# Self-limited freezing of a trapped melt pocket: a wrong attempt and its repair

A melt that is denser than its crystal needs more room when it freezes. Sealed inside the crystal, it builds up a pressure that lowers its melting temperature, and freezing stops when the melting temperature has come down to the actual temperature. The first attempt below at the frozen fraction is **wrong**, and so is its answer. Its lines carry the letter W.

## Premises

**On the pocket.** A mass $M$ of pure melt fills a spherical cavity of radius $a$ and volume $V_0=4\pi a^3/3$ in a much larger crystal of the same substance. At the start the melt is at zero pressure, the crystal is free of stress, and both are at the zero-pressure melting temperature $T_0$. The whole is then brought to the uniform temperature $T_0-\Delta T$ and held there, so that the latent heat is carried away. A fraction $f$ of the mass $M$ freezes on the wall and continues its lattice. The pocket stays sealed and spherical, and the interface is given no energy of its own. Thermal expansion is left out until the comment that restores it.

**On symbols and signs.** The densities $\rho_l$ of the melt and $\rho_s$ of the solid are those at zero pressure, so $M=\rho_lV_0$. Define

$$e=\frac{\rho_l}{\rho_s}-1>0 .$$

At zero pressure, freezing the mass $fM$ would add the volume $fM(1/\rho_s-1/\rho_l)=feV_0$. The melt pressure $P$ is positive in compression, and stresses are positive in tension. $L$ is the latent heat per unit mass, $K_l$ the isothermal bulk modulus of the melt, and $T_m(P)$ the melting temperature under pressure. Unless stated otherwise, volumes and pressures are taken to first order in $\Delta T$, $f$ and the strains.

**On the numbers.** The example is a model of a melt pocket in germanium, with a radius of 0.1 mm, undercooled by 1 K. Five parameters are assumed: $T_0$ = 1200 K, $L$ = 500 kJ/kg, $\rho_l$ = 5600 kg/m³, $e$ = 0.05 and $K_l$ = 40 GPa. The crystal has the cubic elastic constants of germanium, $C_{11}$ = 129 GPa, $C_{12}$ = 48 GPa and $C_{44}$ = 67 GPa (compiled values, Råsander 2015, temperature not stated), which are assumed to hold at $T_0$. The pressures and fractions that follow are therefore those of the model.

**On the shear modulus.** With $C'=(C_{11}-C_{12})/2$, the Voigt and Reuss averages are

$$G_V=\frac{2C'+3C_{44}}{5},\qquad \frac{1}{G_R}=\frac{2}{5C'}+\frac{3}{5C_{44}} . \tag{1}$$

They come to 56.4 GPa and 53.1 GPa. The crystal is treated as isotropic, with their mean $G$ = 54.8 GPa as its shear modulus. A later comment shows that the two averages bound the response of the cubic crystal.

## The wrong attempt

**First line: the contents.** Freezing adds volume and compression of the melt removes some. The space taken up by melt and new solid together changes by $\delta V$, where

$$\frac{\delta V}{V_0}=fe-\frac{P}{K_l} . \tag{W1}$$

**Second line: the container.** The attempt argues that a crystal so much larger than the pocket does not give way, and treats it as rigid:

$$\delta V=0,\qquad\text{hence}\qquad P=K_l\,e\,f . \tag{W2}$$

**Third line: the stopping condition.** The Clausius–Clapeyron relation gives the slope of the melting curve, and freezing stops when $T_m(P)=T_0-\Delta T$:

$$\frac{dT_m}{dP}=\frac{T_0}{L}\left(\frac1{\rho_l}-\frac1{\rho_s}\right)=-\frac{T_0e}{\rho_lL},\qquad P=\frac{\Delta T}{|dT_m/dP|} . \tag{W3}$$

The slope has the magnitude 21.4 K/GPa, and the pressure is 46.7 MPa.

**Fourth line: the wrong answer.** Equating the two pressures gives

$$f_W=\frac{P}{eK_l}=\frac{\rho_lL\,\Delta T}{T_0e^2K_l}\qquad\text{(wrong)}, \tag{W4}$$

or a frozen fraction of 2.33 %.

## The symptom

**At (W4): the crystal is missing.** No elastic constant of the crystal appears in the answer, so a very soft container would stop the freezing as early as a very stiff one. The limit $K_l\to\infty$ exposes the fault. By (W4) an incompressible melt could not freeze at any undercooling, and by (W2) any frozen fraction at all would produce an infinite pressure. Yet a solid with finite moduli deforms under a finite pressure and so makes room for some new solid.

**At (W3): the attempt's own pressure contradicts it.** The wall carries the radial stress $-P$, and by Hooke's law a stress of this size strains it by an amount of order $P/G$. In the model $P/G$ = 8.52 × 10⁻⁴, while the compression of the melt is $P/K_l$ = 0.00117. The attempt keeps the second strain and drops the first, which is more than half as large. Both are proportional to $\Delta T$, so a smaller undercooling does not change their ratio.

**At (W3) again: checking the pressure reveals nothing.** The stopping condition contains no modulus. A rigid container and a yielding one reach the same final pressure, and they differ in how much must freeze to produce it. The check has to be made on the volumes.

## The faulty line

**At (W2).** The fault is $\delta V=0$. For a linearly elastic crystal the line should read

$$\frac{\delta V}{V_0}=c_wP , \tag{2}$$

where $c_w$ is the compliance of the wall. The attempt has set $c_w=0$.

**Why size does not help.** Consider the radial displacement $u=B/r^2$, with $B$ a constant and $r$ the distance from the centre of the pocket. Its divergence $du/dr+2u/r$ vanishes, so no element of the crystal changes its volume. Nevertheless every concentric sphere, the cavity wall included, sweeps out the same volume $4\pi r^2u=4\pi B$. The cavity grows while the displacement far away tends to zero. Each shell of crystal becomes thinner and wider, which is a shear. Neither a large crystal nor a large bulk modulus prevents this motion; the shear modulus resists it.

## The mended derivation

**Before (2): the displacement field.** For a radial displacement $u(r)$ the strains are $\varepsilon_{rr}=du/dr$ and $\varepsilon_{\theta\theta}=\varepsilon_{\phi\phi}=u/r$. Write $\vartheta$ for their sum and $K_s$ for the bulk modulus of the crystal. Hooke's law and the balance of forces are

$$\sigma_{ij}=K_s\vartheta\,\delta_{ij}+2G\left(\varepsilon_{ij}-\tfrac13\vartheta\,\delta_{ij}\right),\qquad \frac{d\sigma_{rr}}{dr}+\frac2r(\sigma_{rr}-\sigma_{\theta\theta})=0 .$$

Inserting the first into the second gives $(K_s+4G/3)\,d\vartheta/dr=0$. The dilatation is uniform, and therefore

$$u=Ar+\frac{B}{r^2},\qquad \sigma_{rr}=3K_sA-\frac{4GB}{r^3},\qquad \sigma_{\theta\theta}=3K_sA+\frac{2GB}{r^3} . \tag{3}$$

**At (3): the two constants.** Give the crystal an outer radius $b$ and put $x=a^3/b^3$. At the wall $\sigma_{rr}(a)=-P$, and the relative change of the cavity volume is $3u(a)/a$. If the outer surface is free, $\sigma_{rr}(b)=0$, then

$$A=\frac{Px}{3K_s(1-x)},\qquad B=\frac{Pa^3}{4G(1-x)},\qquad c_w=\frac{1}{1-x}\left(\frac{3}{4G}+\frac{x}{K_s}\right).$$

If it is clamped, $u(b)=0$, then

$$A=-\frac{B}{b^3},\qquad B=\frac{Pa^3}{4G+3K_sx},\qquad c_w=\frac{3(1-x)}{4G+3K_sx} .$$

For a large crystal, $x\to0$, both cases give

$$c_w=\frac{3}{4G},\qquad u=\frac{Pa^3}{4Gr^2},\qquad \sigma_{rr}=-\frac{Pa^3}{r^3},\qquad \sigma_{\theta\theta}=\frac{Pa^3}{2r^3} . \tag{4}$$

The bulk modulus of the crystal has dropped out. Even a clamp on the outside of a large crystal leaves the wall of the pocket free to yield by this amount.

**At (W1) and (2): the compliances add.** The first line of the attempt stands. Equating it to (2), with $c_w$ from (4), gives

$$P=\frac{fe}{C},\qquad C=\frac1{K_l}+\frac{3}{4G} . \tag{5}$$

Melt and wall bear the same pressure, and the excess volume $feV_0$ is divided between them. For that reason the compliances add, and the combined stiffness $1/C$ lies below both $K_l$ and $4G/3$.

**At (W3): why it survives.** The Clausius–Clapeyron relation is derived for two phases under a common hydrostatic pressure. The crystal in (4) is in a different state: its mean stress $(\sigma_{rr}+2\sigma_{\theta\theta})/3$ is zero, even at the wall. The stopping condition therefore needs a derivation of its own. The temperature is fixed and no work is done at the outer surface, so equilibrium is the minimum of the Helmholtz free energy of melt and crystal together.

At zero pressure the entropy of melting per unit mass is $L/T_0$. Freezing the mass $fM$ at the undercooling $\Delta T$ thus changes the free energy by $-fML\,\Delta T/T_0$. Against this gain stand two elastic energies. The melt stores $V_0P^2/(2K_l)$. The crystal, whose strain is a pure shear, stores

$$\int_a^\infty G\left(\varepsilon_{rr}^2+2\varepsilon_{\theta\theta}^2\right)4\pi r^2\,dr=\frac{8\pi GB^2}{a^3}=V_0\,\frac{3P^2}{8G}, \tag{6}$$

where $B=Pa^3/(4G)$. The two add up to $V_0CP^2/2$. With $P$ from (5), the change of free energy to second order in the small quantities is

$$\frac{\Delta\mathcal F}{V_0}=-\frac{\rho_lL\,\Delta T}{T_0}\,f+\frac{e^2f^2}{2C} . \tag{7}$$

Its derivative with respect to $f$ is $-\rho_lL\,\Delta T/T_0+eP$, which vanishes at the pressure of (W3). The term $eP$ is the work of making room against the normal stress at the wall, and that stress is the same as under hydrostatic loading.

**At (7): the result.** The equilibrium pressure and frozen fraction are

$$\boxed{\;P_{\rm eq}=\frac{\Delta T}{|dT_m/dP|}=\frac{\rho_lL\,\Delta T}{T_0e},\qquad f_{\rm eq}=\frac{P_{\rm eq}}{e}\left(\frac1{K_l}+\frac{3}{4G}\right)\;} \tag{8}$$

The symptom has gone. For $K_l\to\infty$ the fraction tends to $3P_{\rm eq}/(4Ge)$, which is finite, and a softer crystal lets more of the melt freeze.

As the melt is made stiffer, the frozen fraction in the elastic crystal levels off at 1.28 %, while that of the rigid attempt falls toward zero as $1/K_l$. The curves are (8) and (W4) against $K_l$ on logarithmic axes, with $\Delta T$ = 1 K, $G$ = 54.8 GPa and the other parameters of the model held fixed. At $K_l=4G/3$ = 73.0 GPa melt and wall are equally compliant, and the wrong answer is half the right one.

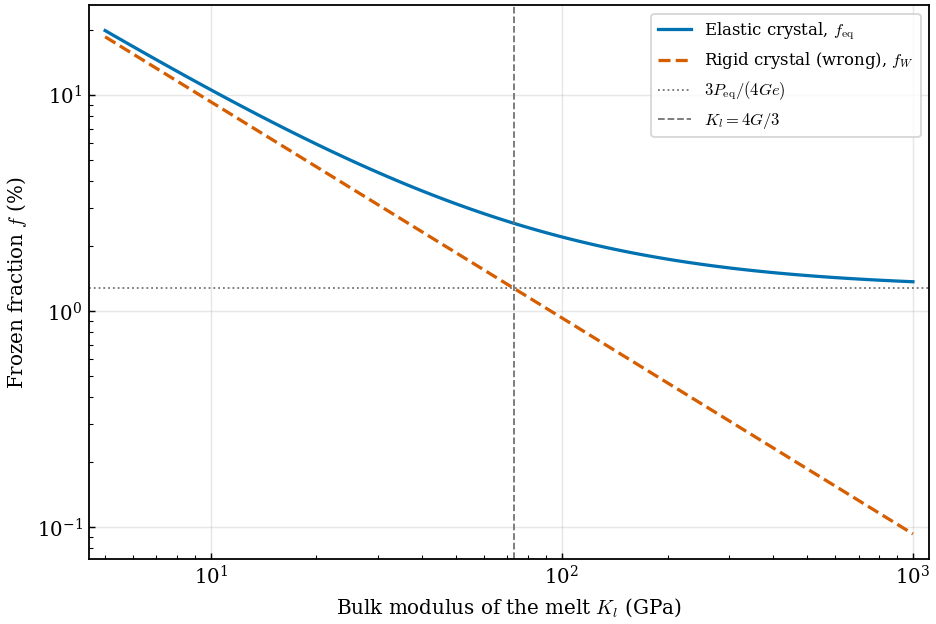

**At (8): why the freezing limits itself.** At any frozen fraction the undercooling that remains, measured from the melting temperature at the current pressure, is

$$T_m(P)-(T_0-\Delta T)=\Delta T\left(1-\frac{f}{f_{\rm eq}}\right). \tag{9}$$

It is positive below $f_{\rm eq}$, where more melt freezes, and negative above it, where solid melts back. The curvature $e^2/C$ of (7) is positive, so the state is stable against changes of $f$. The radius of the pocket appears in neither (8) nor (9).

## The size of the error

**At (W4) and (8): the comparison.** For the model at an undercooling of 1 K:

| Quantity | Rigid crystal (wrong) | Elastic crystal |
|---|---|---|
| Stiffness $P/(fe)$ in GPa | 40 | 25.8 |
| Final pressure in MPa | 46.7 | 46.7 |
| Frozen fraction in % | 2.33 | 3.61 |

The relative shortfall of the wrong answer is

$$\eta=\frac{f_{\rm eq}-f_W}{f_{\rm eq}}=\frac{c_w}{C}=\frac{3K_l}{4G+3K_l} . \tag{10}$$

Here $\eta$ = 35.4 %: the attempt misses more than a third of the solid that forms. By (5) and (6), $\eta$ is also the share of the excess volume that the wall takes up and the share of the elastic energy that the crystal stores. It does not depend on $\Delta T$, $L$, $T_0$ or $e$.

**At (9): the state where the attempt stops.** With the fraction $f_W$ frozen, (5) gives a pressure of $(1-\eta)P_{\rm eq}$ = 30.1 MPa. An undercooling of $\eta\,\Delta T$ = 0.354 K remains, so freezing continues.

**At (W2): the error changes sign with the question.** If the undercooling is given, the rigid wall makes the frozen fraction too small. If the frozen fraction is given, it makes the pressure too large, by the factor $1+3K_l/(4G)$ = 1.55. For the fraction $f_{\rm eq}$, line (W2) would give 72.2 MPa in place of 46.7 MPa.

**At (4): a small displacement with a large effect.** The wall moves outward elastically by $u(a)=P_{\rm eq}a/(4G)$ = 21.3 nm, while the frozen shell has the thickness $af_{\rm eq}(1+e)/3$ = 1260 nm. Most of that shell, however, fills space vacated by the melt from which it formed. The part that needs new room corresponds to a thickness of $af_{\rm eq}e/3$ = 60.2 nm. This is the length with which the displacement has to be compared, and the ratio of the two is again $\eta$.

**At (10): the weight of the assumed modulus.** Halving the assumed $K_l$ gives a shortfall of 21.5 %, and doubling it gives 52.3 %. A shortfall below one tenth requires $K_l<4G/27$, which is 8.11 GPa for this crystal. The absolute error $f_{\rm eq}-f_W=3P_{\rm eq}/(4Ge)$ does not contain $K_l$ and amounts to 1.28 percentage points.

## Comments on the premises

**At (1): the cubic crystal.** The strain and the stress of (4) are both proportional to the traceless tensor $D_{ij}=\delta_{ij}-3n_in_j$, where $\mathbf n$ is the radial unit vector. In the cubic axes a traceless strain has the energy density

$$w=C'\sum_i\varepsilon_{ii}^2+C_{44}\sum_{i\ne j}\varepsilon_{ij}^2 .$$

Averaged over directions, $\sum_iD_{ii}^2$ is $12/5$ and $\sum_{i\ne j}D_{ij}^2$ is $18/5$. The two kinds of shear thus have the weights $2/5$ and $3/5$ that appear in (1).

Take $u=B/r^2$ as a trial displacement in the cubic crystal. Its potential energy is $8\pi G_VB^2/a^3-4\pi PB$, with the least value $-3V_0P^2/(8G_V)$. By the theorem of minimum potential energy this cannot lie below the true value $-V_0c_wP^2/2$.

Next take the stress of (4) as a trial stress; it balances the forces and meets the condition at the wall. Its complementary energy is $3V_0P^2/(8G_R)$. By the theorem of minimum complementary energy this cannot lie below the true value $V_0c_wP^2/2$. Together the two statements give

$$\frac{3}{4G_V}\le c_w\le\frac{3}{4G_R} .$$

For a spherical pocket in the cubic model crystal, the frozen fraction therefore lies between 3.57 % and 3.65 %, and the shortfall between 34.7 % and 36.1 %. It exceeds one third at both bounds.

**At (5): what a small fraction means.** Freezing reduces both the amount of melt and the size of the cavity. The new shell continues the lattice and belongs to the elastic body, so the cavity has the unstressed volume $V_0[1-f(1+e)]$. The melt has the unstressed volume $V_0(1-f)$. Under pressure the two volumes must agree, and with the linear strain laws retained,

$$(1-f)\left(1-\frac{P}{K_l}\right)=[1-f(1+e)]\left(1+\frac{3P}{4G}\right).$$

Dropping the products of $f$ and $P$ returns (5). Keeping them in this volume balance alone, with the pressure prescribed at its first-order value $P_{\rm eq}$, gives the fraction that must freeze to produce that pressure,

$$f=\frac{f_{\rm eq}}{1+f_{\rm eq}+3P_{\rm eq}/(4G)} ,$$

which is 3.48 %. The same balance with a rigid wall gives $f_W/(1+f_W)$, or 2.28 %. At this prescribed pressure the shortfall is 34.6 %.

**At (W1): thermal contraction.** Let the outer surface of the crystal be free, so that the crystal can contract without stress, and let melt and crystal have the volume expansion coefficients $\beta_l$ and $\beta_s$. Cooling then shrinks the unstressed melt by the fraction $\beta_l\Delta T$ and the unstressed cavity by $\beta_s\Delta T$, and the first-order balance becomes

$$fe=CP+(\beta_l-\beta_s)\,\Delta T .$$

The elastic energy is still $V_0CP^2/2$, and its derivative with respect to $f$ is still $V_0eP$, so the equilibrium pressure is unchanged. The frozen fraction gains $(\beta_l-\beta_s)\Delta T/e$. For an assumed difference $\beta_l-\beta_s$ of 1.0 × 10⁻⁴ per kelvin, the gain is 0.200 percentage points. It is the same for the rigid and the elastic wall and leaves the absolute error as it was.

**At (8): the range of validity.** The result holds for a sealed spherical pocket of pure melt with $e>0$, at uniform temperature, in a large, isotropic, linearly elastic crystal, without interface energy or thermal expansion. The premise $f_{\rm eq}\ll1$ means $\Delta T\ll T_0e^2/(\rho_lLC)$, a scale of 27.7 K in the model. The premise of elastic response means that the crystal must carry the stresses (4) without flowing or cracking. They are greatest at the wall, where an undercooling of 1 K produces in the model a hoop tension $P_{\rm eq}/2$ = 23.3 MPa and a maximum shear stress $(\sigma_{\theta\theta}-\sigma_{rr})/2=3P_{\rm eq}/4$ = 35 MPa.